## Pitch chirp of a DFB grating across an InP wafer

### Problem

A flat InP wafer of diameter 50 mm is coated with resist and exposed by two-beam interference to define first-order gratings for distributed-feedback (DFB) lasers. Each beam is a spherical wave that leaves a pinhole and reaches the wafer without any further optics. The data are:

| Quantity | Symbol | Value |
|---|---|---|
| exposure wavelength in air | $\lambda$ | 364 nm |
| distance from each pinhole to the wafer centre | $L$ | 1 m |
| Bragg wavelength wanted at the wafer centre | $\lambda_0$ | 1550 nm |
| length of one laser cavity | $\ell$ | 0.4 mm |
| permitted shift of the Bragg wavelength | $\delta_{\max}$ | 0.1 nm |
| effective index of the laser mode at $\lambda_0$ (assumed) | $n_0$ | 3.2 |
| group index of the laser mode at $\lambda_0$ (assumed) | $n_g$ | 3.6 |

The two indices describe a model laser waveguide, the same at every place on the wafer. The cavities lie along the line through the wafer centre in the plane of incidence, with their length along that line.

Find

- (a) the beam angle $\theta$ that gives the wanted pitch at the centre;
- (b) the change of pitch from the centre to the wafer edge, and the number of grating lines lost on the way compared with a uniform grating;
- (c) the resulting shift of the Bragg wavelength at the edge, and its variation within one cavity that ends at the edge;
- (d) the distance $L$ that brings the edge shift down to $\delta_{\max}$, first with the centre pitch held fixed and then with the centre pitch chosen to balance the error.

### Solution

#### Geometry and conventions

Put the origin at the wafer centre, $x$ along the wafer in the plane of incidence, and $z$ along the wafer normal towards the sources. The angle $\theta$ is measured from the normal. The pinholes are at

$$
(x,z)=(-L\sin\theta,\;L\cos\theta)\quad\text{and}\quad(+L\sin\theta,\;L\cos\theta).
$$

Their distances to the point $(x,0)$ are

$$
r_1=\sqrt{L^2+2Lx\sin\theta+x^2},\qquad r_2=\sqrt{L^2-2Lx\sin\theta+x^2}.
$$

The beams are mutually coherent and polarised perpendicular to the plane of incidence, so along this line their fields are parallel and add as scalars. With amplitudes $A_1$ and $A_2$, the incident intensity is

$$
I=A_1^2+A_2^2+2A_1A_2\cos\Phi,\qquad \Phi(x)=\frac{2\pi}{\lambda}(r_1-r_2)+\Phi_0,
$$

where $\Phi_0$ is a constant. The local pitch $p(x)$ is defined by the phase: $1/p=(1/2\pi)\,d\Phi/dx$.

#### From path difference to local pitch

Differentiating the two distances gives

$$
\frac1{p(x)}=\frac1\lambda\left[\frac{L\sin\theta+x}{r_1}+\frac{L\sin\theta-x}{r_2}\right].
$$

The two fractions are the sines of the local angles of incidence. A step towards positive $x$ makes the first beam more oblique and the second one steeper. At the centre both sines equal $\sin\theta$, so

$$
p_0=\frac{\lambda}{2\sin\theta}.
$$

To find the change away from the centre, set $u=x/L$ and $s=\sin\theta$. The first fraction becomes

$$
f(u)=\frac{s+u}{\sqrt{1+2su+u^2}},
$$

and the second is $f(-u)$. To second order in $u$, the binomial series gives

$$
\frac1{\sqrt{1+2su+u^2}}=1-su+\frac{3s^2-1}{2}\,u^2 .
$$

Multiply by $s+u$ and collect powers:

$$
f(u)=s+(1-s^2)u+\left[\frac{s(3s^2-1)}2-s\right]u^2
=s+u\cos^2\theta-\frac32\,s\,u^2\cos^2\theta .
$$

In the sum $f(u)+f(-u)$ the odd powers cancel. The linear gain in obliquity of one beam is offset by the linear loss of the other, and the quadratic term remains:

$$
\frac1{p(x)}=\frac{2\sin\theta}{\lambda}\left[1-\frac32\frac{x^2}{L^2}\cos^2\theta\right].
$$

Inverting to the same order gives the chirp formula

$$
\boxed{\,p(x)=p_0\left[1+\frac32\left(\frac xL\right)^2\cos^2\theta\right]\,}
$$

The pitch grows on both sides of the centre. The premises are two point sources at equal distances and opposite angles, a flat wafer, a point on the line in the plane of incidence, and second order in $x/L$.

#### (a) Beam angle

A first-order grating reflects the wavelength that satisfies $\lambda_B=2n(\lambda_B)\,p$, where $n$ is the effective index. The centre pitch is therefore

$p_0=\lambda_0/(2n_0)$ = 1550 nm / (2 × 3.2) = 242.19 nm.

The angle follows from

$\sin\theta=\lambda/(2p_0)$ = 364 nm / (2 × 242.19 nm) = 0.7515,

which gives $\theta$ = 48.72° and $\cos^2\theta$ = 0.4353.

#### (b) Pitch at the edge and lost lines

The edge is at $x_e$ = 25 mm, so $x_e/L$ = 25 mm / 1000 mm = 0.0250. The relative chirp is

$\varepsilon=\tfrac32(x_e/L)^2\cos^2\theta$ = 1.5 × (0.0250)² × 0.4353 = 4.08 × 10⁻⁴.

The pitch change is

$p(x_e)-p_0=\varepsilon p_0$ = 4.08 × 10⁻⁴ × 242.19 nm = 0.0988 nm.

As a check, the unexpanded expression with both square roots gives 0.09889 nm, against 0.09883 nm from the second-order formula.

The number of lines between the centre and $x$ is the integral of $1/p$:

$$
N(x)=\int_0^x\frac{dx'}{p(x')}=\frac{x}{p_0}-\frac{x^3\cos^2\theta}{2L^2p_0}.
$$

The second term is the deficit relative to a uniform grating of pitch $p_0$. At the edge the lines are displaced by

$x_e^3\cos^2\theta/(2L^2)$ = 3.40 µm,

and division by $p_0$ gives a deficit of 14.0 lines. The path difference gives the same count directly: $x_e/p_0-(r_1-r_2)/\lambda$ = 14.0. A small relative change of pitch thus adds up to a displacement of many periods, which matters when a second, uniform pattern must register with the grating lines.

#### (c) Bragg wavelength

The effective index changes with wavelength, so the Bragg wavelength does not follow the pitch in simple proportion. Differentiate $\lambda_B=2n(\lambda_B)p$:

$$
d\lambda_B=2n\,dp+2p\,\frac{dn}{d\lambda}\,d\lambda_B .
$$

At the centre $2p_0=\lambda_0/n_0$. With the group index defined as $n_g=n_0-\lambda_0\,dn/d\lambda$, this becomes

$$
\frac{d\lambda_B}{\lambda_0}=\frac{n_0}{n_g}\,\frac{dp}{p_0}.
$$

Inserting the chirp gives, to second order in $x/L$,

$$
\delta\lambda_B(x)=\frac32\,\lambda_0\,\frac{n_0}{n_g}\left(\frac xL\right)^2\cos^2\theta .
$$

At the edge,

$\delta\lambda_B(x_e)$ = 1550 nm × (3.2/3.6) × 4.08 × 10⁻⁴ = 0.562 nm.

This exceeds the permitted 0.1 nm. The profile along the radius is:

| $x$ (mm) | $p-p_0$ (nm) | $\delta\lambda_B$ (nm) |
|---|---|---|
| 6.25 | 0.00618 | 0.0351 |
| 12.50 | 0.0247 | 0.141 |
| 18.75 | 0.0556 | 0.316 |
| 25.00 | 0.0988 | 0.562 |

Both columns grow as $x^2$: at half the radius the shift is one quarter of its edge value.

Within one cavity that reaches from $x_e-\ell$ to $x_e$, the local Bragg wavelength varies by

$$
\Delta_{\text{cav}}=\frac32\,\lambda_0\,\frac{n_0}{n_g}\,\frac{\ell\,(2x_e-\ell)}{L^2}\cos^2\theta ,
$$

because $x_e^2-(x_e-\ell)^2=\ell(2x_e-\ell)$. With $\ell$ = 0.4 mm the result is $\Delta_{\text{cav}}$ = 0.0178 nm. It is smaller than the permitted shift. For this model laser and this tolerance, the difference between lasers at the centre and at the edge sets the required distance.

#### (d) Distance that meets the tolerance

**Centre pitch held fixed.** Keep $\theta$ and $p_0$, and move both pinholes outwards along their beams. Setting $\delta\lambda_B(x_e)=\delta_{\max}$ and solving for $L$ gives

$$
L_1=x_e\cos\theta\,\sqrt{\frac{3\,n_0\,\lambda_0}{2\,n_g\,\delta_{\max}}}.
$$

The root is dimensionless, since $\lambda_0$ and $\delta_{\max}$ are both lengths. Its value is 144, so

$L_1$ = 25 mm × 0.660 × 144 = 2.37 m.

The pinholes then stand $L_1\cos\theta$ = 1.56 m above the wafer plane and $2L_1\sin\theta$ = 3.56 m apart.

**Centre pitch balanced.** The chirp has one sign, so the error can be shared between centre and edge. If the tolerance is $\pm\delta_{\max}$ about $\lambda_0$, set the centre to $\lambda_0-\delta_{\max}$ and let the edge reach $\lambda_0+\delta_{\max}$. The permitted span is then $2\delta_{\max}$. Since the span varies as $1/L^2$,

$L_2=L_1/\sqrt2$ = 1.68 m.

The centre pitch must be lowered by the fraction

$n_g\delta_{\max}/(n_0\lambda_0)$ = 3.6 × 0.1 nm / (3.2 × 1550 nm) = 7.26 × 10⁻⁵,

which means a reduction of 0.0176 nm. Because $p_0=\lambda/(2\sin\theta)$, this calls for a slightly larger angle, $\theta$ = 48.7238° in place of 48.7191°. The change in $\cos^2\theta$ is itself of second order in $x_e/L$, so it alters the chirp in fourth order and leaves $L_2$ unchanged at the order used here.

How much of the wafer stays within the tolerance at each of the three distances? The plot shows the second-order Bragg wavelength relative to $\lambda_0$ along the diameter, with $n_0$ = 3.2 and $n_g$ = 3.6 held fixed, for the original $L$ = 1 m, for $L_1$ = 2.37 m and for $L_2$ = 1.68 m with the lowered centre pitch. At the original distance the curve leaves the band $\pm\delta_{\max}$ at 10.5 mm from the centre, whereas the other two stay inside it and reach its upper limit only at the edge, the balanced one by using the full width of the band.

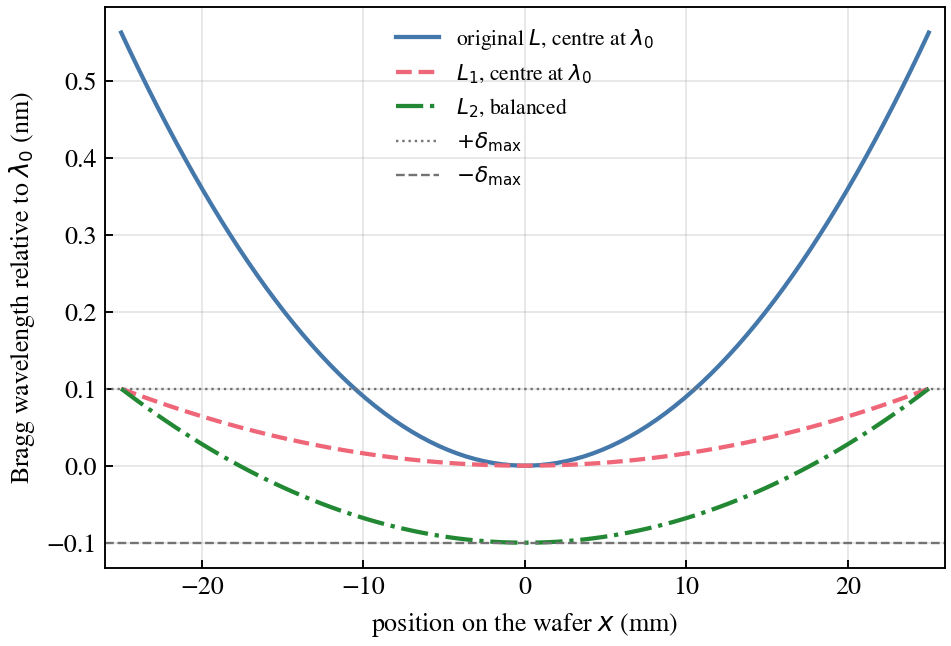

### Results

| Part | Result |
|---|---|
| (a) | $\theta$ = 48.72°, $p_0$ = 242.19 nm |
| (b) | pitch larger by 0.0988 nm at the edge; deficit of 14.0 lines |
| (c) | Bragg shift of 0.562 nm at the edge; 0.0178 nm within the outermost cavity |
| (d) | $L_1$ = 2.37 m with fixed centre pitch; $L_2$ = 1.68 m with balanced error |

The wavelength shifts and the distances in (d) belong to the model laser with the assumed indices. At a fixed angle, the chirp at the edge scales as the square of the wafer diameter, so a wafer of twice the diameter needs twice the distance $L$ for the same tolerance.